## Question

A cross of four equal arms, each 1000 nm wide, models an hBN-encapsulated graphene device. The leads are numbered counterclockwise, beginning with lead 1 in the west. The graphene is electron-doped to $n=$ 10¹² cm$^{-2}$, and at first there is no magnetic field.

An electron entering through any arm leaves straight ahead with probability $f_F$, through the arm on its right with $f_R$ and through the arm on its left with $f_L$. The assumed starting values are $f_F=$ 0.5 and $f_R=f_L=f=$ 0.2. The remainder is reflected into the arm of entry.

The Hall resistance is $R_H=(V_2-V_4)/I$, with current $I$ entering the device at lead 1 and leaving at lead 3. The bend resistance is $R_B=(V_4-V_3)/I$, with current $I$ entering at lead 1 and leaving at lead 2. Predict the sign and size of the response of $R_H$ and $R_B$, first by reasoning and then by calculation, when

- **(a)** the density is quadrupled at fixed probabilities;
- **(b)** a perpendicular field, pointing away from the viewer, moves an assumed $\delta=$ 0.1 from $f_L$ to $f_R$ and leaves $f_F$ unchanged;
- **(c)** without a field, scatterers in the crossing take $2\eta$ from $f_F$ and add $\eta$ to each turn, with an assumed $\eta=$ 0.15;
- **(d)** with the field of (b) on, reshaped corners take $\kappa$ from each turn and add $2\kappa$ to $f_F$, with an assumed $\kappa=$ 0.05.

**Conventions.** Transport is linear, at low temperature, spin-degenerate and fourfold symmetric. The transmissions $T_X=Nf_X$ are counted per spin and include both valleys.

## Solution

### The result to be used

A right turn leads from lead $i-1$ to lead $i$, and a left turn from $i+1$ to $i$. With indices taken cyclically, the current entering at lead $i$ is

$$I_i=\frac{2e^2}{h}\left[(T_R+T_L+T_F)V_i-T_RV_{i-1}-T_LV_{i+1}-T_FV_{i+2}\right].$$

Define $P=T_R+T_L$, $D=T_R-T_L$, $\Sigma=P+2T_F$ and $Q=(T_R+T_F)^2+(T_L+T_F)^2$. Then $2Q=\Sigma^2+D^2$.

**Hall resistance.** For currents $(I,0,-I,0)$, symmetry permits $V_3=-V_1$ and $V_4=-V_2$. The equations for the first two leads become

$$\Sigma V_1+DV_2=\frac{h}{2e^2}I,\qquad \Sigma V_2-DV_1=0,$$

so that $(V_1,V_2)=\dfrac{h}{2e^2}\dfrac{I}{2Q}(\Sigma,D)$. Since $V_4=-V_2$,

$$R_H=\frac{h}{2e^2}\,\frac{T_R-T_L}{Q}.$$

**Bend resistance.** Split the current pattern as

$$(1,-1,0,0)=\tfrac12(1,0,-1,0)-\tfrac12(0,1,0,-1)+\tfrac12(1,-1,1,-1).$$

The first pattern is solved above, and the second is its rotation by one lead. The third gives voltages $\frac{h}{2e^2}\frac{I}{2P}(1,-1,1,-1)$. Adding the contributions to $V_4-V_3$ yields

$$R_B=\frac{h}{2e^2}\left[\frac{\Sigma}{2Q}-\frac{1}{2P}\right]=\frac{h}{2e^2}\,\frac{T_LT_R-T_F^2}{(T_L+T_R)\,Q}.$$

Hence $R_B<0$ when $T_F^2>T_LT_R$.

### Starting state

With spin and valley degeneracy, $k_F=\sqrt{\pi n}$. Transverse wavevectors from $-k_F$ to $k_F$, spaced by $2\pi/W$ in each of two valleys, give the smooth mode count $N=\frac{2k_FW}{\pi}=$ 113.

Both resistances scale as $1/N$ at fixed probabilities. For $f_R=f_L=f$, the Hall resistance is zero and

$$R_B=\frac{h}{2e^2N}\,\frac{f-f_F}{4f(f+f_F)},$$

which gives $R_B=$ −61.3 Ω.

### (a) Fourfold density

**Reasoning.** $N\propto\sqrt n$ doubles, and so does every transmission. $R_B$ keeps its sign and halves in magnitude. $R_H$ stays zero because the two turns remain equal.

**Calculation.** $N=$ 226 and $R_B=$ −30.6 Ω.

### (b) Magnetic field

**Reasoning.** The force $-e\,\mathbf v\times\mathbf B$ bends electrons to their right. The assumed shift of $\delta$ from $f_L$ to $f_R$ makes $T_R>T_L$, hence $R_H>0$. Reversing the field exchanges $T_R$ and $T_L$: $R_H$ changes sign and $R_B$ does not. The change in $R_H$ is therefore odd in $\delta$, and that in $R_B$ is even.

**Calculation.** Insert $f_R=f+\delta$ and $f_L=f-\delta$:

$$R_H=\frac{h}{2e^2N}\,\frac{\delta}{(f+f_F)^2+\delta^2},$$

$$\Delta R_B=-\frac{h}{2e^2N}\,\frac{\delta^2}{2(f+f_F)\left[(f+f_F)^2+\delta^2\right]}=-\frac{\delta}{2(f+f_F)}R_H.$$

The Hall resistance rises from zero to 22.9 Ω. The bend resistance changes by −1.63 Ω, to −62.9 Ω, and so becomes more negative.

### (c) Scatterers in the crossing

**Reasoning.** Without a field, the sign of $R_B$ is that of $f-f_F$. Scattering raises $f$ and lowers $f_F$, so this difference becomes $f-f_F+3\eta$. It vanishes at

$$\eta^*=\frac{f_F-f}{3},$$

which is 0.100. The chosen $\eta$ is larger, so $R_B$ must turn positive. $R_H$ stays zero.

**Calculation.** The new values are $f=$ 0.35 and $f_F=$ 0.20. They give $R_B=$ 22.3 Ω, a change of 83.6 Ω.

How much scattering does it take to reverse the sign of the bend resistance? The plot shows $R_B$ against $\eta$ without a field, for arms 1000 nm wide and starting values $f_F=$ 0.5 and $f=$ 0.2, at the density $n=$ 10¹² cm$^{-2}$ and at four times that density. Both curves rise through zero at $\eta^*=$ 0.10; the fourfold density halves the resistance on either side but does not move the crossing.

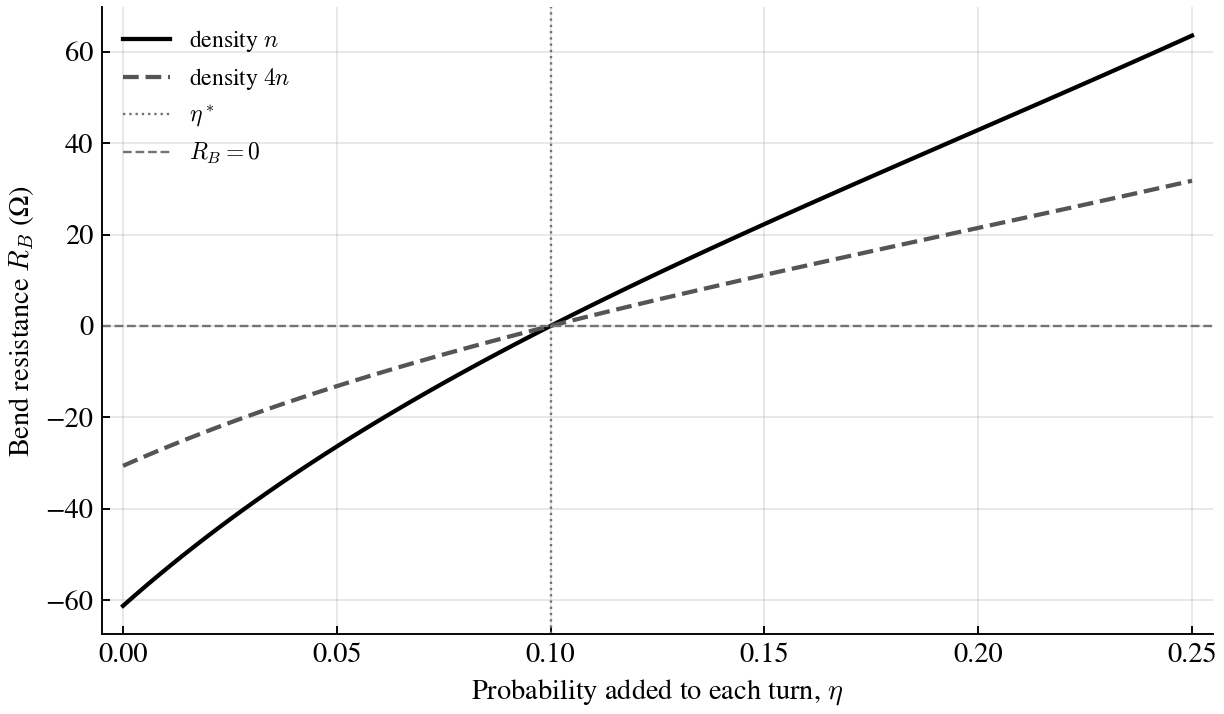

### (d) More forward transmission, field on

**Reasoning.** The difference $T_R-T_L$ is unchanged. Both $T_R+T_F$ and $T_L+T_F$ grow by $N\kappa$, so $Q$ grows and $R_H$ falls without changing sign.

For $R_B$, let each turning transmission fall by $\tau$ while $T_F$ rises by $2\tau$. Differentiating the two-term form gives

$$\frac{dR_B}{d\tau}=-\frac{h}{2e^2}\left[\frac{2(T_R+T_F)(T_L+T_F)}{Q^2}+\frac{1}{P^2}\right]<0.$$

The bend resistance therefore becomes more negative.

**Calculation.** $R_H$ falls from 22.9 Ω to 20.0 Ω, a reduction of 12.7 %. $R_B$ goes from −62.9 Ω to −116 Ω.

Because both $T_R+T_F$ and $T_L+T_F$ are at least $T_F$,

$$|R_H|\le\frac{h}{2e^2}\,\frac{|T_R-T_L|}{2T_F^2}.$$

At fixed $Q$, $R_H$ tends to zero as the two turns become equal; at fixed $T_R-T_L$, this bound falls as $1/T_F^2$.

### Summary of answers

| State | $f_R$ | $f_L$ | $f_F$ | $R_H$ (Ω) | $R_B$ (Ω) |
|---|---|---|---|---|---|
| Start | 0.20 | 0.20 | 0.50 | 0 | −61.3 |
| (a) fourfold density | 0.20 | 0.20 | 0.50 | 0 | −30.6 |
| (b) field | 0.30 | 0.10 | 0.50 | 22.9 | −62.9 |
| (c) scatterers | 0.35 | 0.35 | 0.20 | 0 | 22.3 |
| (d) field and corners | 0.25 | 0.05 | 0.60 | 20.0 | −116 |

The resistances are those of the model with the assumed probabilities.